\section*{Premises and conventions}

The $2s_{1/2}$ and $1s_{1/2}$ levels of a hydrogenlike ion both have $j=1/2$ and even parity. A photon carries angular momentum $J\ge 1$, the triangle rule leaves $J=1$, and the even-parity multipole with $J=1$ is the magnetic dipole (M1). Its rate is derived from the following premises.
\begin{enumerate}
\item The nucleus is a spinless point charge of infinite mass. The electron has the potential energy $V=-\zeta/r$, with $\zeta=Z\alpha<1$.
\item The electron obeys the Dirac equation in this potential, and radiative level shifts are omitted. The $2p_{1/2}$ level is then degenerate with $2s$, so a decay of $2s$ ends in $1s$.
\item Emission is treated by the golden rule, in the lowest nonvanishing order of the coupling to the quantised field.
\item Expansions in $\zeta$ assume $\zeta\ll1$.
\end{enumerate}
Units are $\hbar=c=1$ and $e^2=4\pi\alpha$. The electron has mass $m$ and charge $-e$. The Dirac matrices $\boldsymbol\alpha$, $\beta$ are in the standard representation, in which $\boldsymbol\alpha$ has the Pauli matrices $\boldsymbol\sigma$ as its off-diagonal blocks. In Coulomb gauge, with quantisation volume $\mathcal V$ and real polarisation vectors $\boldsymbol\epsilon\perp\mathbf k$,
\begin{equation}\label{eq:field}
H_{\rm int}=e\,\boldsymbol\alpha\cdot\mathbf A,\qquad
\mathbf A=\sum_{\mathbf k,\boldsymbol\epsilon}\frac{\boldsymbol\epsilon}{\sqrt{2\omega\mathcal V}}
\left(a_{\mathbf k\boldsymbol\epsilon}\,\mathrm e^{i\mathbf k\cdot\mathbf r}+a^\dagger_{\mathbf k\boldsymbol\epsilon}\,\mathrm e^{-i\mathbf k\cdot\mathbf r}\right),
\qquad \omega=|\mathbf k|.
\end{equation}

\section*{The two Dirac states}

Let $a=1,2$ label $1s$ and $2s$, with energies $E_a=m+W_a$. With a two-component spinor $\chi_\mu$, $\mu=\pm1/2$, write
\begin{equation}\label{eq:spinor}
\psi_{a\mu}=\frac{1}{\sqrt{4\pi}}
\begin{pmatrix} g_a(r)\,\chi_\mu\\ -if_a(r)\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\chi_\mu\end{pmatrix},
\qquad
\int_0^\infty r^2(g_ag_b+f_af_b)\,dr=\delta_{ab}.
\end{equation}
The equation $(\boldsymbol\alpha\cdot\mathbf p+\beta m+V)\psi=E\psi$ becomes
\begin{equation}\label{eq:radial}
g_a'=(2m+W_a-V)f_a,\qquad f_a'+\frac{2f_a}{r}=-(W_a-V)g_a .
\end{equation}
Put $x=m\zeta r$, $\gamma=\sqrt{1-\zeta^2}$ and $N=\sqrt{2(1+\gamma)}$. Radial functions of $x$ are written without their common factor $(m\zeta)^{3/2}$. Substitution shows that \eqref{eq:radial} is solved by $E_1=m\gamma$, $E_2=mN/2$ and
\begin{equation}\label{eq:dirac}
\begin{aligned}
g_1&=C_1x^{\gamma-1}\mathrm e^{-x},\qquad f_1=-\frac{\zeta}{1+\gamma}\,g_1,\\
g_2&=C_2x^{\gamma-1}\mathrm e^{-x/N}\left[N-\frac{2x}{N(N-1)}\right],\\
f_2&=-\frac{2\zeta}{N(N+2)}\,C_2x^{\gamma-1}\mathrm e^{-x/N}\left[N+2-\frac{2x}{N(N-1)}\right].
\end{aligned}
\end{equation}
With $s!=\int_0^\infty t^s\mathrm e^{-t}dt$, normalisation gives the positive constants
\begin{equation}
C_1^2=\frac{2^{2\gamma}(1+\gamma)}{(2\gamma)!},\qquad
C_2^2=\left(\frac2N\right)^{2\gamma+1}\frac{(N-1)(N+2)}{8N\,(2\gamma)!}.
\end{equation}
The functions $g_a$ and $f_a/\zeta$ of $x$ depend on $\zeta$ through $\zeta^2$. Up to corrections of relative order $\zeta^2$, therefore, $g_a=R_a$ and $f_a=(dR_a/dr)/2m$, where
\begin{equation}\label{eq:schr}
R_1=2\mathrm e^{-x},\qquad R_2=\frac{1}{\sqrt2}\left(1-\frac x2\right)\mathrm e^{-x/2}
\end{equation}
are the radial eigenfunctions of $H_0=p^2/2m+V$. The transition energy is
\begin{equation}\label{eq:omega}
\omega=m\left(\frac N2-\gamma\right)=\frac38\,m\zeta^2\left[1+O(\zeta^2)\right].
\end{equation}
Over the ion $r\sim1/m\zeta$. Hence $p/m$, $f_a/g_a$ and $\omega r$ are of order $\zeta$, while $V/m$ and $W_a/m$ are of order $\zeta^2$.

\section*{The one-photon rate as a radial integral}

By \eqref{eq:field} the emission amplitude is $e\,t_{\mu'\mu}/\sqrt{2\omega\mathcal V}$, with
\begin{equation}
t_{\mu'\mu}=\int d^3r\;\psi_{1\mu'}^\dagger\,\boldsymbol\alpha\cdot\boldsymbol\epsilon\;\mathrm e^{-i\mathbf k\cdot\mathbf r}\,\psi_{2\mu}.
\end{equation}
The density of photon states per polarisation is $\mathcal V\omega^2d\Omega/(2\pi)^3$, so the golden rule gives
\begin{equation}\label{eq:golden}
\Gamma_{\rm M1}=\frac{\alpha\omega}{2\pi}\sum_{\mu',\boldsymbol\epsilon}\int d\Omega\,|t_{\mu'\mu}|^2 .
\end{equation}
Insert \eqref{eq:spinor} and use $(\boldsymbol\sigma\cdot\mathbf u)(\boldsymbol\sigma\cdot\mathbf v)=\mathbf u\cdot\mathbf v+i\boldsymbol\sigma\cdot(\mathbf u\times\mathbf v)$:
\begin{equation}
4\pi\,\psi_{1\mu'}^\dagger\,\boldsymbol\alpha\cdot\boldsymbol\epsilon\,\psi_{2\mu}
=\chi_{\mu'}^\dagger\Big[-i(g_1f_2-f_1g_2)\,\boldsymbol\epsilon\cdot\hat{\mathbf r}
+(g_1f_2+f_1g_2)\,\boldsymbol\sigma\cdot(\boldsymbol\epsilon\times\hat{\mathbf r})\Big]\chi_\mu .
\end{equation}
The average of $\hat{\mathbf r}\,\mathrm e^{-i\mathbf k\cdot\mathbf r}$ over the directions of $\mathbf r$ is $-i\hat{\mathbf k}\,j_1(\omega r)$, where $j_1(y)=\sin y/y^2-\cos y/y$. The first term drops out because $\boldsymbol\epsilon\cdot\hat{\mathbf k}=0$. The second gives
\begin{equation}\label{eq:t}
t_{\mu'\mu}=-iI\,\chi_{\mu'}^\dagger\,\boldsymbol\sigma\cdot\mathbf b\,\chi_\mu,\qquad
I=\int_0^\infty r^2j_1(\omega r)\,(g_1f_2+f_1g_2)\,dr,
\end{equation}
where $\mathbf b=\boldsymbol\epsilon\times\hat{\mathbf k}$ is a unit vector along the axis of the photon's magnetic field.

Since $(\boldsymbol\sigma\cdot\mathbf b)^2=1$, the sum of $|t_{\mu'\mu}|^2$ over $\mu'$ is $I^2$. Two polarisations and the solid angle supply a factor $8\pi$. Thus, to all orders in $\zeta$,
\begin{equation}\label{eq:rate}
\Gamma_{\rm M1}=4\alpha\omega I^2=\frac{\alpha\omega^3}{m^2}\,D^2,\qquad D\equiv-\frac{2m}{\omega}\,I .
\end{equation}
The dimensionless amplitude $D$ remains to be found.

\section*{Vanishing of the nonrelativistic amplitude}

Expand $j_1(y)=\frac y3\left(1-\frac{y^2}{10}+\dots\right)$. Then $D=D_0+D_{\rm ret}+O(\zeta^4)$, with
\begin{equation}\label{eq:split}
D_0=-\frac{2m}{3}\int_0^\infty r^3(g_1f_2+f_1g_2)\,dr,\qquad
D_{\rm ret}=\frac{m\omega^2}{15}\int_0^\infty r^5(g_1f_2+f_1g_2)\,dr .
\end{equation}
In the nonrelativistic limit $g_1f_2+f_1g_2=(R_1R_2)'/2m$, and an integration by parts gives
\begin{equation}
D_0\to-\frac13\int_0^\infty r^3(R_1R_2)'\,dr=\int_0^\infty r^2R_1R_2\,dr=0 .
\end{equation}
The amplitude of order $\zeta^0$ vanishes by orthogonality. All terms of order $\zeta^2$ must therefore be collected.

\section*{The amplitude at order $\zeta^2$}

Write $\langle O\rangle=\langle1s|O|2s\rangle$ for a matrix element between the Schr\"odinger states \eqref{eq:schr}. Orthogonality means $\langle1\rangle=0$ and $\langle H_0\rangle=0$, so that
\begin{equation}\label{eq:offdiag}
\langle V\rangle=-\frac{\langle p^2\rangle}{2m}.
\end{equation}

\emph{Retardation.} $D_{\rm ret}$ already contains the factor $(\omega r)^2\sim\zeta^2$, so the nonrelativistic functions suffice:
\begin{equation}\label{eq:ret}
D_{\rm ret}=\frac{\omega^2}{30}\int_0^\infty r^5(R_1R_2)'\,dr=-\frac{\omega^2}{6}\langle r^2\rangle .
\end{equation}

\emph{Relativistic terms.} The first of equations \eqref{eq:radial} reads $2mf_a=g_a'-(W_a-V)f_a$. Insert it in $D_0$ and integrate the term $r^3(g_1g_2)'$ by parts. The boundary terms vanish, since $r^3g_1g_2$ goes as $r^{2\gamma+1}$ at the origin and decays exponentially at infinity. The orthogonality relation in \eqref{eq:spinor} turns the resulting $\int r^2g_1g_2\,dr$ into $-\int r^2f_1f_2\,dr$. Without approximation,
\begin{equation}\label{eq:D0}
D_0=-\int_0^\infty r^2f_1f_2\,dr+\frac13\int_0^\infty r^3\big[(W_2-V)g_1f_2+(W_1-V)f_1g_2\big]dr .
\end{equation}
Each term is now explicitly of order $\zeta^2$, so the nonrelativistic functions may be inserted. With $\int r^2R_1'R_2'\,dr=\langle p^2\rangle$,
\begin{equation}\label{eq:D0nr}
D_0=-\frac{\langle p^2\rangle}{4m^2}+\frac1{6m}\int_0^\infty r^3\big[W_2R_1R_2'+W_1R_1'R_2-V(R_1R_2)'\big]dr .
\end{equation}
The part containing $V$ is integrated by parts:
\begin{equation}
-\int_0^\infty r^3V(R_1R_2)'\,dr=\langle3V+rV'\rangle .
\end{equation}
For the other two parts, $\int r^3R_1R_2'\,dr=\langle\mathbf r\cdot\nabla\rangle$, and partial integration with $\langle1\rangle=0$ gives $\int r^3R_1'R_2\,dr=-\langle\mathbf r\cdot\nabla\rangle$. Together they contribute
\begin{equation}
(W_2-W_1)\langle\mathbf r\cdot\nabla\rangle=\big\langle[\mathbf r\cdot\nabla,H_0]\big\rangle
=\Big\langle-\frac{p^2}{m}+rV'\Big\rangle ,
\end{equation}
because $[\mathbf r\cdot\nabla,p^2]=-2p^2$ and $[\mathbf r\cdot\nabla,V]=rV'$. Equation \eqref{eq:D0nr} becomes
\begin{equation}
D_0=\Big\langle-\frac{5p^2}{12m^2}+\frac{V}{2m}+\frac{rV'}{3m}\Big\rangle
=\Big\langle-\frac{2p^2}{3m^2}+\frac{rV'}{3m}\Big\rangle ,
\end{equation}
where the last step uses \eqref{eq:offdiag}. Add \eqref{eq:ret} and set $rV'=\zeta/r$:
\begin{equation}\label{eq:operator}
D=\Big\langle-\frac{2p^2}{3m^2}-\frac{\omega^2r^2}{6}+\frac{\zeta}{3mr}\Big\rangle+O(\zeta^4).
\end{equation}
These are the kinetic, retardation and potential terms. Relation \eqref{eq:offdiag} can shift weight between the first and the third without changing their sum; the names refer to the form \eqref{eq:operator}.

\section*{The hydrogenlike rate}

From \eqref{eq:schr}, $R_1R_2=\sqrt2\,(1-x/2)\,\mathrm e^{-3x/2}$. With $\int_0^\infty x^s\mathrm e^{-3x/2}dx=s!\,(2/3)^{s+1}$ and \eqref{eq:offdiag},
\begin{equation}
\Big\langle\frac1r\Big\rangle=\frac{4\sqrt2}{27}\,m\zeta,\qquad
\langle p^2\rangle=\frac{8\sqrt2}{27}\,(m\zeta)^2,\qquad
\langle r^2\rangle=-\frac{512\sqrt2}{243}\,\frac1{(m\zeta)^2}.
\end{equation}
With $\omega=3m\zeta^2/8$ the three terms of \eqref{eq:operator} give, in the same order,
\begin{equation}\label{eq:D}
D=\frac{\sqrt2}{81}\,(-16+4+4)\,\zeta^2=-\frac{8\sqrt2}{81}\,\zeta^2 .
\end{equation}
Insert this in \eqref{eq:rate}. The numerical factor is $(3/8)^3(8\sqrt2/81)^2=1/972$. With $\hbar$ and $c$ restored, the rate to leading order in $Z\alpha$ is
\begin{equation}\label{eq:main}
\boxed{\;\Gamma_{\rm M1}=\frac{\alpha\,(Z\alpha)^{10}}{972}\,\frac{mc^2}{\hbar}\;}
\end{equation}
or $\Gamma_{\rm M1}=2.50 \times 10^{-6}\,Z^{10}\ \mathrm{s^{-1}}$. Six powers of $Z\alpha$ come from $\omega^3$ and four from $D^2$.

\section*{The two-electron analogue}

Consider $1s2s\,{}^3S_1\to1s^2\,{}^1S_0$ for nuclear charge $Z\gg1$. The repulsion $\alpha/r_{12}$ is of order $1/Z$ relative to the nuclear attraction and is treated as a perturbation.

The repulsion does not restore an amplitude of order $\zeta^0$. At that order the magnetic moment is proportional to $\mathbf L+2\mathbf S$, with $\mathbf L$ and $\mathbf S$ the total orbital and spin angular momenta. This operator annihilates a ${}^1S_0$ state whatever its radial correlation.

At zeroth order in $1/Z$ the states are Slater determinants of the orbitals \eqref{eq:spinor}, and the photon energy is again \eqref{eq:omega}. By rotational invariance the total rate is the same for the three sublevels of ${}^3S_1$, so take $M=1$. With arrows for $\mu=\pm1/2$,
\begin{equation}
|{}^3S_1,M=1\rangle=|1s{\uparrow}\;2s{\uparrow}|,\qquad
|{}^1S_0\rangle=|1s{\uparrow}\;1s{\downarrow}| .
\end{equation}
The emission operator is a sum of one-electron operators, and the two determinants differ in one orbital. By the Slater--Condon rule the matrix element is the one-electron element between these orbitals, which \eqref{eq:t} gives as
\begin{equation}
t_{\downarrow\uparrow}=-iI\,(b_x+ib_y),\qquad |t_{\downarrow\uparrow}|^2=I^2(1-b_z^2).
\end{equation}
The one-electron ion has the further channel $|t_{\uparrow\uparrow}|^2=I^2b_z^2$. Here it is closed by the Pauli principle, since $1s{\uparrow}$ is occupied.

The two vectors $\mathbf b$ and $\hat{\mathbf k}$ form an orthonormal triad, so $\sum_{\boldsymbol\epsilon}b_z^2=1-\hat k_z^2$. Hence
\begin{equation}
\sum_{\boldsymbol\epsilon}\int d\Omega\,(1-b_z^2)=\int d\Omega\,(1+\hat k_z^2)=\frac{16\pi}{3},
\end{equation}
in place of $8\pi$. Equation \eqref{eq:golden} then gives, at leading order in $1/Z$ and in $Z\alpha$,
\begin{equation}\label{eq:he}
\Gamma({}^3S_1\to{}^1S_0)=\frac23\,\Gamma_{\rm M1}=\frac{\alpha\,(Z\alpha)^{10}}{1458}\,\frac{mc^2}{\hbar}.
\end{equation}

\section*{The competing two-photon decay}

The one-electron $2s$ state can also emit two electric-dipole photons, with $\omega_1+\omega_2=\omega$. To leading order in $\zeta$, use $H_0$, the coupling $e\,\mathbf p\cdot\mathbf A/m+e^2A^2/2m$, and $\mathrm e^{-i\mathbf k\cdot\mathbf r}\to1$. The $A^2$ term is then proportional to $\langle1\rangle=0$.

The $\mathbf p\cdot\mathbf A$ term acts in second order, with two orderings of the photons. Between $s$ states the tensor $\langle p_i(H_0-W)^{-1}p_j\rangle$ is proportional to $\delta_{ij}$. The amplitude is therefore
\begin{equation}
\mathcal A=-\frac{e^2\,\boldsymbol\epsilon_1\cdot\boldsymbol\epsilon_2}{2m\mathcal V\sqrt{\omega_1\omega_2}}\,\big[G(\kappa_1)+G(\kappa_2)\big],\qquad
G(\kappa)=\frac1m\Big\langle p_z\,\frac{1}{H_0+m\zeta^2\kappa^2/2}\,p_z\Big\rangle ,
\end{equation}
where $-m\zeta^2\kappa_i^2/2=W_2-\omega_i$. With $\omega_1=m\zeta^2w$ and $0<w<3/8$, this means $\kappa_1=\sqrt{1/4+2w}$ and $\kappa_2=\sqrt{1-2w}$, both between $1/2$ and $1$.

The polarisation sum of $(\boldsymbol\epsilon_1\cdot\boldsymbol\epsilon_2)^2$ is $1+(\hat{\mathbf k}_1\cdot\hat{\mathbf k}_2)^2$. Its integral over both directions is $64\pi^2/3$. The golden rule, with two densities of states and a factor $1/2$ for identical photons, gives
\begin{equation}\label{eq:two}
\Gamma_{2\gamma}=\frac{4K}{3\pi}\,\alpha^2\zeta^6m,\qquad
K=\int_0^{3/8}w\left(\frac38-w\right)\big[G(\kappa_1)+G(\kappa_2)\big]^2dw .
\end{equation}

To find $G$, note that $p_z$ turns an $s$ state into a $p$ wave with reduced radial function $x\,dR_a/dx$; the angular integral supplies a factor $1/3$. On such functions $H_0+m\zeta^2\kappa^2/2$ acts, in units of $m\zeta^2$, as
\begin{equation}
h=-\frac12\frac{d^2}{dx^2}+\frac1{x^2}-\frac1x+\frac{\kappa^2}{2}.
\end{equation}
Introduce the Sturmian functions, built from the associated Laguerre polynomials $L^{(3)}_{n-2}$:
\begin{equation}
U_n=\frac{(2\kappa x)^2\,\mathrm e^{-\kappa x}L^{(3)}_{n-2}(2\kappa x)}{\sqrt{n(n^2-1)}},\qquad n=2,3,\dots
\end{equation}
Laguerre's equation gives $hU_n=(n\kappa-1)U_n/x$, and the $U_n$ are orthonormal and complete with weight $1/x$. The kernel of $h^{-1}$ is thus $\sum_nU_n(x)U_n(x')/(n\kappa-1)$, and
\begin{equation}
G=\frac13\sum_{n\ge2}\frac{c_{1n}c_{2n}}{n\kappa-1},\qquad c_{an}=\int_0^\infty U_n\,x\,\frac{dR_a}{dx}\,dx .
\end{equation}
The overlaps follow from the Laplace transform
\begin{equation}
\int_0^\infty x^3\mathrm e^{-(\lambda+\kappa)x}L^{(3)}_{n-2}(2\kappa x)\,dx=n(n^2-1)\frac{(\lambda-\kappa)^{n-2}}{(\lambda+\kappa)^{n+2}}
\end{equation}
and its derivative with respect to $\lambda$, taken at $\lambda=1$ for $1s$ and $\lambda=1/2$ for $2s$:
\begin{equation}
\begin{aligned}
c_{1n}&=-8\kappa^2\sqrt{n(n^2-1)}\;\frac{(1-\kappa)^{n-2}}{(1+\kappa)^{n+2}},\\
c_{2n}&=-2\sqrt2\,\kappa^2\sqrt{n(n^2-1)}\left(\frac{n\kappa}{2}-\kappa^2-\frac14\right)\frac{(\frac12-\kappa)^{n-3}}{(\frac12+\kappa)^{n+3}} .
\end{aligned}
\end{equation}
For $n=2$ the bracket equals $-(\kappa-\frac12)^2$ and cancels the pole at $\kappa=1/2$. Separating this term,
\begin{equation}\label{eq:G}
\begin{aligned}
G(\kappa)=\frac{16\sqrt2}{3}\,\kappa^4\Bigg[&\frac{3}{(1+\kappa)^4(\frac12+\kappa)^5}\\
&+\sum_{n\ge3}\frac{n(n^2-1)\left(\frac{n\kappa}{2}-\kappa^2-\frac14\right)}{n\kappa-1}\,
\frac{(1-\kappa)^{n-2}(\frac12-\kappa)^{n-3}}{(1+\kappa)^{n+2}(\frac12+\kappa)^{n+3}}\Bigg].
\end{aligned}
\end{equation}
For $1/2\le\kappa\le1$ neither $(1-\kappa)/(1+\kappa)$ nor $(\kappa-\frac12)/(\kappa+\frac12)$ exceeds $1/3$, so the series converges geometrically. Summing to $n=16$ and integrating \eqref{eq:two} numerically gives $K=0.003106$, that is,
\begin{equation}\label{eq:twonum}
\Gamma_{2\gamma}=8.229\,Z^6\ \mathrm{s^{-1}} .
\end{equation}
With both rates at leading order in $Z\alpha$, their ratio grows as $Z^4$:
\begin{equation}\label{eq:ratio}
\frac{\Gamma_{\rm M1}}{\Gamma_{2\gamma}}=\frac{\pi\,(Z\alpha)^4}{1296\,K\alpha}.
\end{equation}

\section*{Illustration: the $2s$ level of Fe$^{25+}$}

For $Z=26$, $\zeta=0.1897$. The transition energy \eqref{eq:omega} is $6.90$ keV at leading order and $6.96$ keV with the Dirac energies. Equations \eqref{eq:main} and \eqref{eq:twonum} give
\begin{equation}
\Gamma_{\rm M1}=3.52 \times 10^{8}\ \mathrm{s^{-1}},\qquad
\Gamma_{2\gamma}=2.54 \times 10^{9}\ \mathrm{s^{-1}} .
\end{equation}
Numerical integration of \eqref{eq:t} with the Dirac functions \eqref{eq:dirac} gives the unexpanded rate \eqref{eq:rate} as $3.66 \times 10^{8}\ \mathrm{s^{-1}}$, which is $1.040$ times the leading term. For the two-electron ion Fe$^{24+}$, the leading-order formula \eqref{eq:he} gives $2.35 \times 10^{8}\ \mathrm{s^{-1}}$.

For Fe$^{25+}$, with both channels taken at leading order, the ratio \eqref{eq:ratio} is $0.139$. The $2s$ lifetime is then $(\Gamma_{\rm M1}+\Gamma_{2\gamma})^{-1}=0.345$ ns. Two-photon emission is the faster channel, and a fraction $0.122$ of the decays yields a single M1 photon.

The M1 rate rises more steeply with nuclear charge than the two-photon rate and overtakes it near $Z=43$, well above the charge of iron. The figure shows the leading-order rates \eqref{eq:main} and \eqref{eq:twonum} against $Z$ on logarithmic axes, where they are straight lines of slopes 10 and 6. Both omit corrections of relative order $(Z\alpha)^2$, so the position of the crossing is approximate.

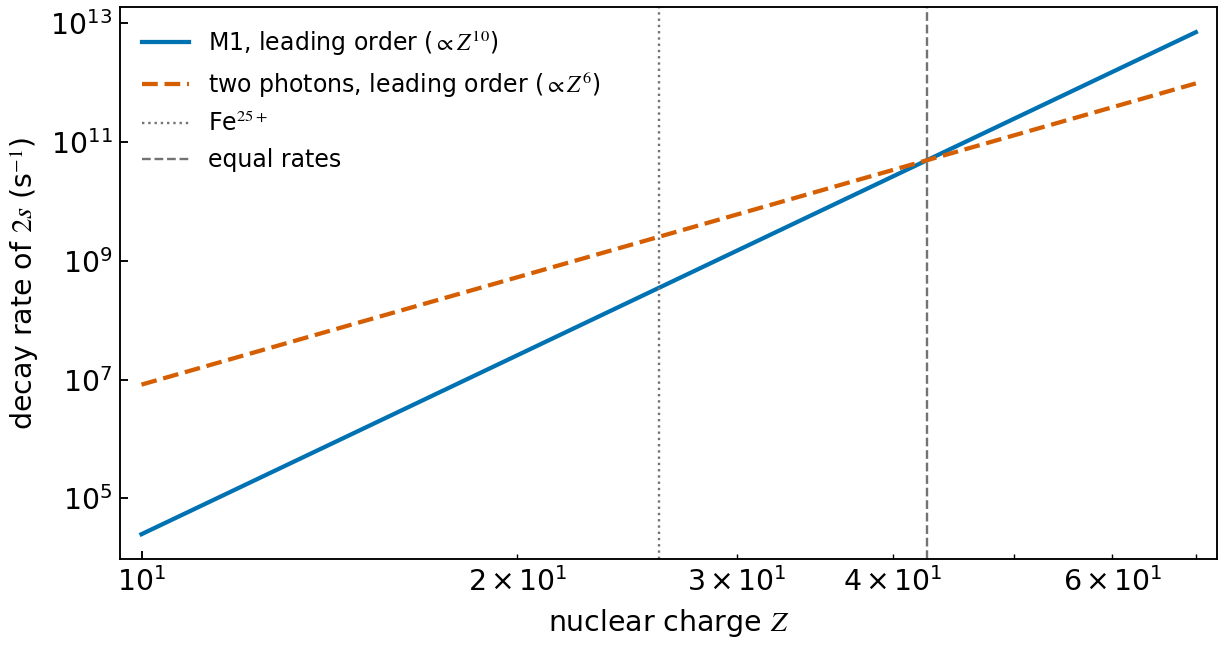

